Dear colleague,

The white-noise floor of a CMOS inverter ring can be calculated from its current, its voltages and two channel-noise factors. For a ring of oscillation frequency f₀, at offset f from the carrier, the result is

L(f) = (2kT/I) [ (γN + γP)/(VDD − Vt) + 1/VDD ] (f₀/f)².

Here I is the switching current, VDD the supply voltage, Vt the threshold magnitude of both transistor types, k Boltzmann's constant and T the temperature. The factors γN and γP scale the channel noise of the n- and p-transistors. The number of stages does not appear. I derive the formula below, starting from the noise in one delay and ending with a spectrum.

1. PREMISES AND CONVENTIONS

(a) The ring has M identical inverters, M odd. Each output carries a constant capacitance C to ground.

(b) An inverter is triggered when its input crosses VDD/2. At that instant the transistor that held the output switches off, and the opposite transistor receives the full gate drive VDD. The actual input ramp is thus replaced by a step, timed by the ramp's half-supply crossing.

(c) The transistors obey the square law. In saturation the current is I = (β/2)(VDD − Vt)², with the same β and the same Vt for both types. I take VDD − Vt ≤ VDD/2. A falling output then keeps the n-transistor saturated from VDD down to VDD/2, because its drain voltage stays at or above the gate overdrive. The mirrored statement holds for a rising output. The switching current is therefore constant throughout the delay.

(d) The noise of a saturated channel is white and Gaussian, with one-sided current density S = 4kTγgm, where γ is γN or γP and gm is the transconductance. Noise sources in different transistors are independent.

(e) Before an inverter is triggered again, its output has reached thermal equilibrium at the rail and has lost the memory of its previous transition.

(f) The noise is small, so timing errors are calculated to first order. Flicker noise, supply noise and all other disturbances are left out.

A variance is written σ² with a label, and E[...] denotes a mean over the noise.

2. THE NOISELESS RING

After a trigger, the current I must move the charge C·VDD/2 to bring the output to half supply. The delay is therefore

td = C·VDD/(2I).

This crossing triggers the next inverter. After M delays the transition has gone once round the ring, and because M is odd it returns with the opposite direction. A second circuit restores the original direction. One period thus contains M falling and M rising transitions:

T₀ = 1/f₀ = 2M·td.

3. CHANNEL NOISE IN ONE DELAY

Take a falling output. Let i(t) be the noise current of the n-transistor, counted positive when it helps the discharge. During the delay it removes the additional charge

Q = ∫ i(t) dt, taken from 0 to td.

White noise of one-sided density S has the autocorrelation (S/2)δ(t − t′). The double time integral of this function over the delay gives

E[Q²] = S·td/2 = 2kTγN·gm·td.

The square law supplies the transconductance:

gm = dI/d(VDD − Vt) = β(VDD − Vt) = 2I/(VDD − Vt).

Hence

E[Q²] = 4kTγN·I·td/(VDD − Vt).

An additional charge Q makes the crossing early by Q/I, since the mean current removes charge at the rate I. Dividing the charge variance by I² gives the channel part of the delay variance:

σN² = 4kTγN·td/[I(VDD − Vt)].

For a rising output the p-transistor takes over the same role, and

σP² = 4kTγP·td/[I(VDD − Vt)].

4. NOISE STORED ON THE CAPACITOR

The delay also depends on the voltage from which the output starts. Before the trigger, the output is connected to its rail through a conducting channel without mean current. This is a resistor in thermal equilibrium with a capacitor. Equipartition assigns the mean energy kT/2 to the capacitor's voltage fluctuation v:

C·E[v²]/2 = kT/2, so that E[v²] = kT/C.

The resistance of the channel has dropped out. At the trigger the holding transistor switches off, and the momentary value of v remains on the capacitor as an initial error.

For a falling output the crossing condition is now

VDD + v − (I·t + Q)/C = VDD/2.

Its solution, with Q evaluated over the mean delay to first order, is

t = td + (C·v − Q)/I.

The stored voltage was produced before the trigger and the channel charge after it, by different transistors. They are independent, so their variances add. The stored part is

σC² = C²·(kT/C)/I² = kTC/I².

Substituting C = 2I·td/VDD from the delay formula yields

σC² = 2kT·td/(I·VDD).

The same value applies to a rising output.

5. FROM ONE DELAY TO ONE PERIOD

The delays in a period follow one another without overlap, since each crossing ends one delay and starts the next. White noise in separate time windows is uncorrelated, and premise (e) makes the stored voltages of different transitions independent. The period variance is consequently the sum over M falling and M rising transitions:

σ² = M(σN² + σP² + 2σC²)

= M·td·(4kT/I) [ (γN + γP)/(VDD − Vt) + 1/VDD ].

The factor 2 before σC² accounts for the two directions. From the period formula, M·td = 1/(2f₀), and therefore

σ² = [2kT/(I·f₀)] [ (γN + γP)/(VDD − Vt) + 1/VDD ].

This is where the stage number disappears. At fixed f₀ and I, the variance of one delay is proportional to td and hence to 1/M, while the number of delays in a period is proportional to M.

6. FROM PERIOD JITTER TO PHASE

Let xₙ be the time error of the n-th rising crossing at a chosen node, relative to n·T₀. Each period adds an independent Gaussian error of variance σ², so xₙ performs a random walk. A late crossing means a phase lag, which fixes the sign in

φₙ = −2πf₀·xₙ.

Over m periods the phase changes by a Gaussian amount of mean zero and variance m·s, where

s = (2πf₀σ)²

is the phase variance gained in one period.

The fundamental of the oscillation is described by its carrier at f₀ and the complex envelope u = exp(iφ), read once per period. For a Gaussian variable X of mean zero, E[exp(iX)] = exp(−E[X²]/2). The envelope therefore has the correlation

E[uₙ₊ₘ uₙ*] = exp(−|m|s/2).

This step does not require the accumulated phase to remain small.

7. FROM PHASE TO SPECTRUM

I define L(f) as the power density of the envelope at one offset f, per hertz and divided by the total power of the fundamental. With θ = 2πf/f₀, the density of a sequence sampled at intervals T₀ is

L(f) = T₀ [ 1 + 2 Σ exp(−ms/2) cos(mθ) ], summed over m = 1, 2, 3, ...

The normalisation follows by integration from −f₀/2 to f₀/2. Every cosine term integrates to zero, and the first term gives T₀·f₀ = 1.

To evaluate the sum, put q = exp(−s/2) and write the cosine as two complex exponentials. The two geometric series combine to

1 + 2 Σ qᵐ cos(mθ) = (1 − q²)/(1 − 2q·cos θ + q²).

Division of numerator and denominator by 2q turns this into

L(f) = T₀ sinh(s/2)/[cosh(s/2) − cos θ].

For s ≪ 1 and θ ≪ 1, the leading terms are sinh(s/2) ≈ s/2 and cosh(s/2) − cos θ ≈ (s²/4 + θ²)/2. Thus

L(f) ≈ T₀·s/(θ² + s²/4).

This is a Lorentzian line. Its half-width at half maximum corresponds to θ = s/2, which is the offset f = s·f₀/(4π). Well outside this width, but still at f ≪ f₀, the term s²/4 can be dropped:

L(f) ≈ T₀·s/θ² = σ²f₀³/f².

Inserting the period variance from section 5 gives

L(f) = (2kT/I) [ (γN + γP)/(VDD − Vt) + 1/VDD ] (f₀/f)²,

as stated at the beginning. The conditions on the offset are s/2 ≪ 2πf/f₀ ≪ 1, in addition to premises (a) to (f). The unit is also right: kT/(I·V) is an energy divided by a power, hence a time, or one per hertz.

8. WHAT THE CURRENT I MEANS FOR THE SUPPLY

Each rising transition takes the charge C·VDD from the supply. A falling transition takes none, because its p-transistor is off. With M rising transitions per period, the mean supply current is

M·C·VDD·f₀ = M·(2I·td/VDD)·VDD·f₀ = 2M·td·f₀·I = I.

The switching current of one inverter therefore equals the mean current of the whole ring, and the supply power is I·VDD. At fixed voltages, temperature, noise factors and f₀/f, halving L(f) requires twice the power. Changing the stage number at fixed f₀ and I does not alter this trade. It changes the load that each stage must have, C = I/(M·f₀·VDD).

9. A FIVE-STAGE RING AT 1 GHz

For a numerical illustration, take a model ring in 65 nm CMOS with M = 5, at T = 300 K. The following parameters are assumed: VDD = 1.0 V, Vt = 0.55 V, I = 0.1 mA, γN = 1.0 and γP = 0.8. The results belong to this model. The overdrive VDD − Vt = 0.45 V is below VDD/2, as premise (c) demands.

The frequency fixes the delay and, with the current, the load:

td = 1/(2M·f₀) = 100 ps,
C = 2I·td/VDD = 20 fF.

Premise (e) can be set beside these values. Near its rail, the output is held by a channel of conductance β(VDD − Vt), which equals gm. Its voltage fluctuations decay there with the time constant C/gm = 45 ps. Between the half-supply crossing of an output and the next trigger of its inverter, the time (M − 1)td = 400 ps is available.

The three contributions to the period variance are

n-channel noise, M·σN²: 0.184 ps²,
p-channel noise, M·σP²: 0.147 ps²,
stored capacitor noise, 2M·σC²: 0.0828 ps².

Their sum is σ² = 0.414 ps², so the period has an rms jitter of σ = 0.644 ps.

At the offset f = 1 MHz, the formula gives

L(f) = 4.14 × 10⁻¹⁰ per hertz,

or, as 10·log₁₀ of L(f) multiplied by one hertz,

L(f) = -93.8 dBc/Hz.

The offset conditions are met: s/2 = 8.18 × 10⁻⁶ lies far below θ = 0.00628, which in turn lies far below 1. The half-width of the line is 1.30 kHz. Evaluating the closed spectrum of section 7, before its small-s and small-θ approximations, gives -93.8 dBc/Hz at the same offset.

The plot below compares this closed spectrum with the 1/f² formula for offsets up to f₀/2, with f₀ = 1 GHz, I = 0.1 mA and the other parameters of the model ring held fixed. Inside the half-width the closed spectrum levels off, while the formula keeps rising towards the carrier. Well outside it the two curves merge, until close to f₀/2 the closed spectrum lies slightly above the formula.

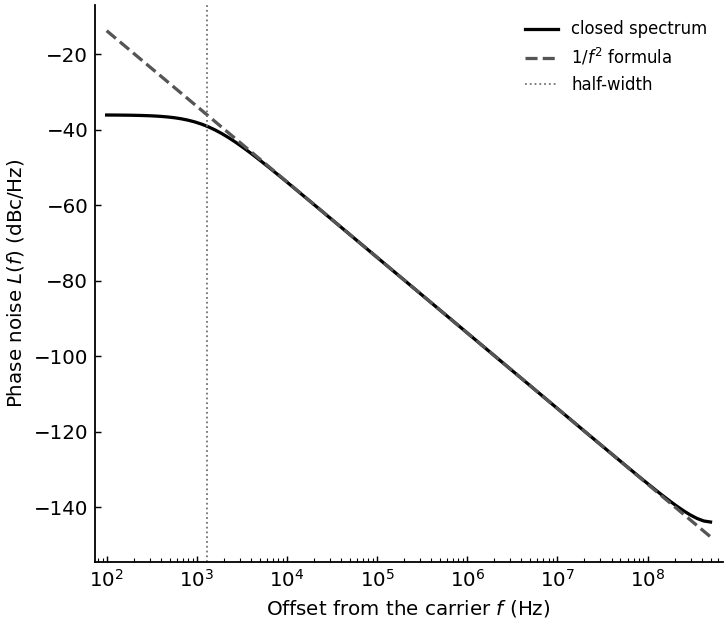

For your planning, the mean supply current of this model ring is 0.100 mA and its power is 0.100 mW. Doubling the current and every load capacitance together preserves the frequency and changes the phase noise to -96.8 dBc/Hz.